# Spurious gate charge from a drain-voltage-only Miller capacitance

Suppose a compact transistor model writes the gate–drain (Miller) current as $C(V_{ds})\,d(V_{ds}-V_{gs})/dt$. Unless $C$ is constant, this current is not the time derivative of any charge that is a function of the terminal voltages. Around a rectangular loop in the $V_{gs}$–$V_{ds}$ plane, with gate swing $\Delta V_{gs}$ and drain levels $V_1$ and $V_2$, the model passes a net charge of magnitude $|C(V_2)-C(V_1)|\,\Delta V_{gs}$ in every cycle. This page derives that result, extends it to other loops and to the energy balance, shows that a charge function $Q_{gd}(V_{gd})$ removes it, and evaluates it for a model diamond FET.

## 1. Conventions and premises

Let $\sigma=+1$ for an n-channel device and $\sigma=-1$ for a p-channel device. With $V_{gd}=V_{gs}-V_{ds}$, define

$$u=\sigma V_{gs},\qquad v=\sigma V_{ds},\qquad w=v-u=-\sigma V_{gd}. \tag{1}$$

For either polarity, raising $u$ turns the device on, and $v$ is positive in the blocking state. Currents and charges are multiplied by $\sigma$ as well, unless they are called physical. Voltages and currents then change sign together, so capacitances, powers and energies are unaffected. A dot denotes a time derivative, and a prime denotes the derivative of a function with respect to its argument.

**Premise 1: the gate node.** The gate is connected to the rest of the device by two lumped capacitive branches and by no leakage path. The gate–source branch has a continuous capacitance $C_{gs}(u)$ that depends on $u$ alone. The gate–drain branch carries the Miller current $i_M$, counted positive when it flows through the branch from drain to gate. Kirchhoff's current law gives the current into the gate terminal:

$$i_G=C_{gs}(u)\,\dot u-i_M. \tag{2}$$

**Premise 2: the model under test.** The Miller current is

$$i_M=C(v)\,(\dot v-\dot u), \tag{3}$$

where $C(v)$ is positive and continuously differentiable. It represents the small-signal gate–drain capacitance at the off-state gate voltage $u_1$, and Eq. (3) applies this one curve at every gate voltage. We call Eq. (3) the $C(v)$ model.

**Premise 3: the waveforms.** The voltages $u(t)$ and $v(t)$ are prescribed, continuous, piecewise continuously differentiable and periodic, with period $T=1/f$. They trace a closed path $\Gamma$ inside the window $u_1\le u\le u_2$, $v_1\le v\le v_2$. The gate swing is $\Delta u=u_2-u_1>0$, and $v_2>v_1$.

**Definition.** A capacitive branch *conserves charge* if there is a single-valued function $q(u,v)$ such that its current equals $dq/dt$ along every path in the window. For such a branch the charge passed in one period is $q$ at the end minus $q$ at the start. This difference is zero, because the voltages return to their starting values. A single closed path with nonzero net charge therefore proves that no such function exists.

This property is distinct from Kirchhoff's current law. In Eq. (3) the current that leaves the drain node enters the gate node at every instant, so the current law holds. The property under test is whether the branch, which represents an insulator, passes zero average current.

## 2. Net charge around a closed path

Integrate Eq. (3) over one period and substitute $\dot u\,dt=du$ and $\dot v\,dt=dv$:

$$Q_\Gamma=\int_0^T i_M\,dt=\oint_\Gamma C(v)\,dv-\oint_\Gamma C(v)\,du. \tag{4}$$

Time has dropped out. The net charge depends on the path and on its direction, and it is independent of the speed at which the path is traversed. Reversing the direction reverses its sign.

Introduce the antiderivative

$$G(v)=\int_{v_1}^{v}C(s)\,ds. \tag{5}$$

The first integrand in Eq. (4) is $dG$, whose integral around a closed path vanishes. What remains is

$$Q_\Gamma=-\oint_\Gamma C(v)\,du. \tag{6}$$

The gate–source term of Eq. (2) is likewise the time derivative of an antiderivative of $C_{gs}(u)$, so it integrates to zero over a period. The net charge into the gate terminal and the mean gate current are then

$$\int_0^T i_G\,dt=-Q_\Gamma,\qquad \langle i_G\rangle=-f\,Q_\Gamma. \tag{7}$$

No choice of the function $C_{gs}(u)$ can cancel $Q_\Gamma$, since that function does not appear in Eq. (7).

## 3. The rectangular loop

Take $\Gamma$ to be the boundary of the window, starting from the off state $(u_1,v_2)$. The gate turns on at high drain voltage, the drain voltage falls, the gate turns off at low drain voltage, and the drain voltage rises again. With $u$ on the horizontal axis and $v$ on the vertical axis, this direction is clockwise.

On a leg of constant $v$, Eq. (3) gives $i_M\,dt=-C(v)\,du$ with $C(v)$ fixed. On a leg of constant $u$ it gives $i_M\,dt=dG$. The four contributions are:

| Leg | Held fixed | Changing | Charge from drain to gate |
|---|---|---|---|
| I | $v=v_2$ | $u_1\to u_2$ | $-C(v_2)\,\Delta u$ |
| II | $u=u_2$ | $v_2\to v_1$ | $-G(v_2)$ |
| III | $v=v_1$ | $u_2\to u_1$ | $+C(v_1)\,\Delta u$ |
| IV | $u=u_1$ | $v_1\to v_2$ | $+G(v_2)$ |

Legs I and II make up the turn-on transition, and legs III and IV make up the turn-off transition. They pass the charges

$$Q_{\rm on}=-C(v_2)\,\Delta u-G(v_2),\qquad Q_{\rm off}=C(v_1)\,\Delta u+G(v_2). \tag{8}$$

The two drain sweeps cancel, because Eq. (3) gives them the same capacitance although they take place at different gate voltages. The two gate sweeps take place at different drain voltages and so use different capacitances. Adding all four legs gives the central result:

$$\boxed{\,Q_\square=Q_{\rm on}+Q_{\rm off}=\bigl[C(v_1)-C(v_2)\bigr]\,\Delta u\,} \tag{9}$$

Its magnitude is $|C(v_2)-C(v_1)|\,\Delta u$ for either direction of travel and either channel polarity. If $C(v_1)>C(v_2)$ and the loop runs in the direction above, $Q_\square$ is positive: net charge passes from drain to gate in the convention of Section 1.

By the definition in Section 1, the $C(v)$ model fails to conserve charge whenever $C(v_1)\ne C(v_2)$. Each cycle adds the same amount, so after $n$ cycles the transferred charge is $nQ_\square$. By Eq. (7) the source that drives the gate carries a direct current $-fQ_\square$, although Premise 1 contains no leakage path.

## 4. Loops of other shapes

The product rule gives $d[uC(v)]=C(v)\,du+u\,C'(v)\,dv$, and the left side integrates to zero around a closed path. Equation (6) therefore becomes

$$Q_\Gamma=\oint_\Gamma u\,C'(v)\,dv. \tag{10}$$

In this form, segments of constant drain voltage contribute nothing. Consider a loop on which $v$ falls once from $v_2$ to $v_1$ along a curve $u=u_{\rm on}(v)$ and rises once along a curve $u=u_{\rm off}(v)$. Let the two curves be joined by any gate excursions at $v=v_1$ and $v=v_2$. The falling branch contributes $-\int_{v_1}^{v_2}u_{\rm on}C'\,dv$ and the rising branch contributes $+\int_{v_1}^{v_2}u_{\rm off}C'\,dv$, so

$$Q_\Gamma=\int_{v_1}^{v_2}\bigl[u_{\rm on}(v)-u_{\rm off}(v)\bigr]\,\bigl[-C'(v)\bigr]\,dv. \tag{11}$$

The net charge is the signed area between the two branches, weighted by $-C'(v)$. Three consequences follow.

1. **Retraced path.** If $u_{\rm on}(v)=u_{\rm off}(v)$, then $Q_\Gamma=0$. A zero result on such a path says nothing about whether the model conserves charge.
2. **Constant plateaus.** If the drain voltage falls at a constant gate voltage $u_{\rm on}$ and rises at a constant gate voltage $u_{\rm off}$, the first bracket leaves the integral, and $Q_\Gamma=(u_{\rm on}-u_{\rm off})[C(v_1)-C(v_2)]$. The separation of the two plateaus takes the place of the full gate swing.
3. **Upper bound.** If $C$ is non-increasing, the weight $-C'$ is non-negative. Both branches lie in the window, so $|u_{\rm on}-u_{\rm off}|\le\Delta u$, and Eq. (11) gives $|Q_\Gamma|\le Q_\square$. Among loops of this class, the full rectangle gives the largest spurious charge.

## 5. Net energy around the rectangle

The voltage across the Miller branch is $w=v-u$, so the branch absorbs the power $w\,i_M$. The energy absorbed in one cycle is

$$W_\Gamma=\oint_\Gamma (v-u)\,C(v)\,(dv-du). \tag{12}$$

Write $\bar u=(u_1+u_2)/2$. On legs I and III the capacitance is fixed and the integrand is linear in $u$, which gives

$$W_{\rm I}=-C(v_2)\,(v_2-\bar u)\,\Delta u,\qquad W_{\rm III}=C(v_1)\,(v_1-\bar u)\,\Delta u.$$

Legs II and IV cover the same drain interval in opposite directions, so they combine to

$$W_{\rm II}+W_{\rm IV}=\int_{v_1}^{v_2}\bigl[(v-u_1)-(v-u_2)\bigr]C(v)\,dv=G(v_2)\,\Delta u.$$

The total is

$$W_\square=\Delta u\,\bigl[G(v_2)+C(v_1)(v_1-\bar u)-C(v_2)(v_2-\bar u)\bigr]=-\Delta u\int_{v_1}^{v_2}(v-\bar u)\,C'(v)\,dv, \tag{13}$$

where integrating the last expression by parts reproduces the middle one.

The branch contains no resistance, yet it adds $fW_\square$ to the mean power that the device absorbs at its terminals. Reversing the loop reverses the sign of Eq. (12). Whenever $W_\square\ne0$, one of the two directions therefore makes the branch deliver net energy to the circuit in every cycle.

## 6. Which capacitance laws conserve charge

Replace Eq. (3) by the more general law

$$i_M=K(u,v)\,(\dot v-\dot u), \tag{14}$$

with $K$ continuously differentiable in the window. Take any rectangle $u_a\le u\le u_b$, $v_a\le v\le v_b$ inside the window, traversed in the direction of Section 3. The two gate sweeps give the first integral below, and the two drain sweeps give the second:

$$Q=\int_{u_a}^{u_b}\bigl[K(u,v_a)-K(u,v_b)\bigr]du+\int_{v_a}^{v_b}\bigl[K(u_a,v)-K(u_b,v)\bigr]dv.$$

By the fundamental theorem of calculus, each bracket is minus the integral of a partial derivative of $K$. Hence

$$Q=-\int_{u_a}^{u_b}\!\int_{v_a}^{v_b}\left(\frac{\partial K}{\partial u}+\frac{\partial K}{\partial v}\right)dv\,du. \tag{15}$$

Suppose the integrand is nonzero at some point. By continuity it keeps one sign in a small rectangle containing that point, and $Q$ is nonzero for that rectangle. Charge conservation thus requires

$$\frac{\partial K}{\partial u}+\frac{\partial K}{\partial v}=0 \tag{16}$$

throughout the window. The left side is the derivative of $K(u,u+w)$ with respect to $u$ at fixed $w$. Each line of constant $w$ meets the window in a single segment, so Eq. (16) makes $K$ constant along that segment. A charge-conserving law of the form (14) must therefore depend on the voltages through $w$ alone.

For $K=C(v)$, Eq. (16) reduces to $C'(v)=0$. A non-constant $C(v)$ thus fails to conserve charge even if its two end values happen to agree, because a smaller rectangle then carries net charge.

## 7. The charge function

### Construction

The condition of Section 6 is also sufficient. Let $c(w)$ be any continuous capacitance, and define

$$q(w)=\int_0^{w}c(s)\,ds,\qquad i_M=\frac{d}{dt}\,q(w)=c(w)\,(\dot v-\dot u). \tag{17}$$

We call Eq. (17) the charge model. It conserves charge by construction, so $Q_\Gamma=0$ for every closed path. In physical variables, the charge on the gate side of the branch is

$$Q_{gd}(V_{gd})=-\sigma\,q(-\sigma V_{gd}),$$

and the chain rule with $\sigma^2=1$ gives $dQ_{gd}/dV_{gd}=c(w)$.

On the rectangle, each leg passes the difference of $q$ between its end points:

$$\begin{aligned}
Q_{\rm I}&=q(v_2-u_2)-q(v_2-u_1), &\quad Q_{\rm II}&=q(v_1-u_2)-q(v_2-u_2),\\
Q_{\rm III}&=q(v_1-u_1)-q(v_1-u_2), &\quad Q_{\rm IV}&=q(v_2-u_1)-q(v_1-u_1).
\end{aligned} \tag{18}$$

Every corner value appears once with each sign, and the sum is zero. The two drain sweeps now cover different intervals of $w$, and their imbalance cancels the imbalance of the two gate sweeps.

The spurious energy disappears as well. The absorbed power $w\,c(w)\,\dot w$ is the time derivative of $U(w)=\int_0^w s\,c(s)\,ds$, so $W_\Gamma=0$ for every closed path.

### Matching the off-state curve

The two models have the same small-signal capacitance at $u=u_1$ if

$$c(v-u_1)=C(v),\qquad v_1\le v\le v_2. \tag{19}$$

They then pass the same charge on leg IV. Equation (19) fixes $c(w)$ for $v_1-u_1\le w\le v_2-u_1$, whereas the rectangle reaches down to $w=v_1-u_2$. The charge model needs the capacitance on this additional interval of width $\Delta u$ as a separate input.

The integral in Eq. (17) cannot be replaced by the product $\tilde q=C(v)\,(v-u)$. That product is single-valued and so conserves charge, but its slope is $\partial\tilde q/\partial v=C(v)+w\,C'(v)$. It misses the prescribed capacitance wherever $w\,C'(v)\ne0$.

### Finite time steps

Let a simulation sample the branch voltage at values $w_n$. If the charge passed in step $n$ is computed as $q(w_n)-q(w_{n-1})$, the sum over a closed cycle telescopes to zero for any step size.

If it is computed as $c(w_n)(w_n-w_{n-1})$, a remainder can survive. For a sweep from $w_0$ up to $w_m$ and back, in $m$ equal steps of size $\delta$ each way, the sum is

$$\delta\sum_{n=1}^{m}c(w_n)-\delta\sum_{n=0}^{m-1}c(w_n)=\delta\,\bigl[c(w_m)-c(w_0)\bigr]. \tag{20}$$

This remainder tends to zero with $\delta$ at fixed end points. The charge in Eq. (9) was obtained in continuous time, so it persists in the limit of small steps.

## 8. Numerical illustration: a model diamond FET

### The gate–drain branch

Take a p-channel device ($\sigma=-1$) whose gate overlaps a uniformly doped p-type diamond drift layer over an area $A$. A dielectric of thickness $t_i$ and relative permittivity $\varepsilon_i$ separates the two and has the capacitance $C_i=\varepsilon_i\varepsilon_0A/t_i$. The model rests on these further premises:

- The electrostatics is one-dimensional, with zero flat-band voltage and no trapped charge.
- For $w>0$ a layer of width $x$ is fully depleted of holes, and each of its acceptors, of density $N$, carries one negative elementary charge $-e$.
- The rest of the drift layer is an equipotential connected to the drain, and the depleted layer stays inside the drift layer.
- For $w<0$ holes accumulate in a sheet at the interface, so the whole voltage falls across the dielectric.

For $w\ge0$ the branch charge is $q=eNAx$. The dielectric takes the voltage $q/C_i$. Integrating Poisson's equation twice across the depleted layer gives the further drop $eNx^2/(2\varepsilon_s\varepsilon_0)$, where $\varepsilon_s$ is the relative permittivity of diamond. Eliminating $x$ yields

$$w=\frac{q}{C_i}+\frac{q^2}{2C_i^2V_0},\qquad V_0=\frac{eN\varepsilon_s\varepsilon_0A^2}{C_i^2}. \tag{21}$$

The root of this quadratic that vanishes at $w=0$, together with the accumulation premise, gives

$$q(w)=\begin{cases}C_iV_0\left(\sqrt{1+2w/V_0}-1\right), & w\ge0,\\ C_i\,w, & w<0,\end{cases} \tag{22}$$

and differentiation gives

$$c(w)=\begin{cases}C_i\big/\sqrt{1+2w/V_0}, & w\ge0,\\ C_i, & w<0.\end{cases} \tag{23}$$

This capacitance is continuous at $w=0$, as Eq. (17) requires. We choose $u_1=0$. Equation (19) then defines the matching $C(v)$ model by $C(v)=c(v)$, and Eq. (5) becomes $G(v_2)=q(v_2)-q(v_1)$.

### Inputs

| Quantity | Value | Status |
|---|---|---|
| Blocking voltage $v_2$ | 200 V | given |
| Gate swing $\Delta u$ | 12 V | given |
| Static permittivity $\varepsilon_s$ of diamond | 5.7 | compiled value (Ioffe Institute) |
| On-state voltage $v_1$ | 2 V | assumed |
| Acceptor density $N$ | 10¹⁷ cm$^{-3}$ | assumed |
| Overlap area $A$ | 0.1 mm$^2$ | assumed |
| Dielectric thickness $t_i$ | 100 nm | assumed |
| Dielectric permittivity $\varepsilon_i$ | 9 | assumed |
| Switching frequency $f$ | 1 MHz | assumed |

The results below rest on the assumed parameters and on the rectangular path, and they belong to this model device.

### Results

The inputs give $C_i$ = 79.7 pF and $V_0$ = 1.27 V. In the off state the depleted layer is 1060 nm wide, which is the minimum drift-layer thickness that the premises allow. The capacitances at the two drain levels are $C(v_1)$ = 39.2 pF and $C(v_2)$ = 4.49 pF.

The table lists the charge passed from drain to gate, in the sign convention of Section 1. The $C(v)$ column follows from the legs of Section 3, and the last column from Eqs. (18) and (22).

| Leg | $w$ at start (V) | $w$ at end (V) | $C(v)$ model (pC) | Charge model (pC) |
|---|---|---|---|---|
| I | 200 | 188 | -53.9 | -54.7 |
| II | 188 | −10 | -1594.8 | -2442.0 |
| III | −10 | 2 | 469.9 | 901.9 |
| IV | 2 | 200 | 1594.8 | 1594.8 |
| Cycle | | | 416.0 | 0 |

The charge model moves 2.50 nC at turn-on and returns the same amount at turn-off. The $C(v)$ model moves 1.65 nC at turn-on and returns 2.06 nC. Both of these are smaller than the charge-model value, because $c$ is non-increasing and $w\le v$ on the whole loop, so that $c(w)\ge C(v)$. The largest difference occurs on leg II, where the charge model passes into accumulation while the $C(v)$ model stays on the depletion curve.

A gap of 0.416 nC remains between the two curves in the figure at the end of the cycle: the charge model returns to zero, and the $C(v)$ model does not. The curves show the charge passed since the off state, around the rectangle with $v_1$ = 2 V, $v_2$ = 200 V and $\Delta u$ = 12 V. The position $s$ advances by one on each of legs I to IV, linearly in the voltage being swept.

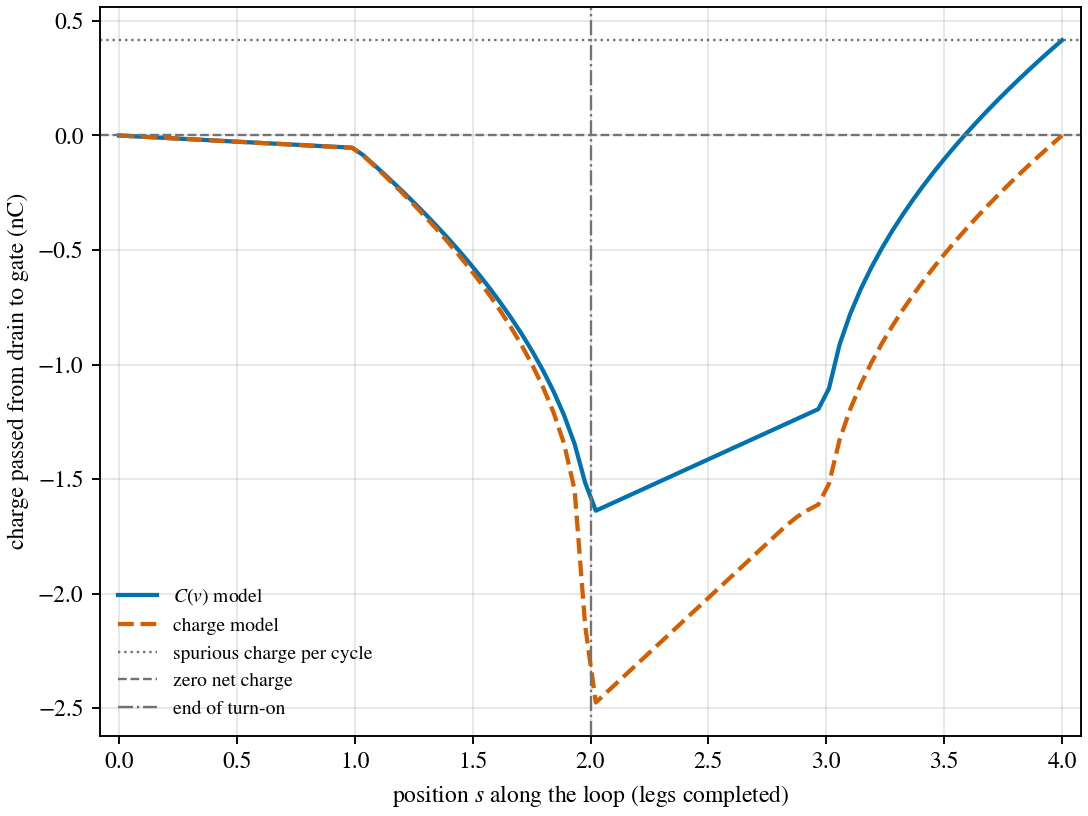

By Eq. (9), the $C(v)$ model creates a spurious charge of

$Q_\square$ = **416 pC per cycle**,

which is 25.2 % of the Miller charge that it moves at turn-on. For the plateau loops of Section 4, the same device gives 34.7 pC per volt of plateau separation.

Since $\sigma=-1$, the physical charge $Q_\square$ passes from gate to drain, and by Eq. (7) a physical direct current of 0.416 mA flows into the gate terminal at 1 MHz. By Eq. (13) the branch also absorbs 6.81 nJ per cycle, a spurious loss of 6.81 mW. With the charge function of Eq. (22), which has the same off-state capacitance curve, the net charge, the direct current and the net energy are all zero.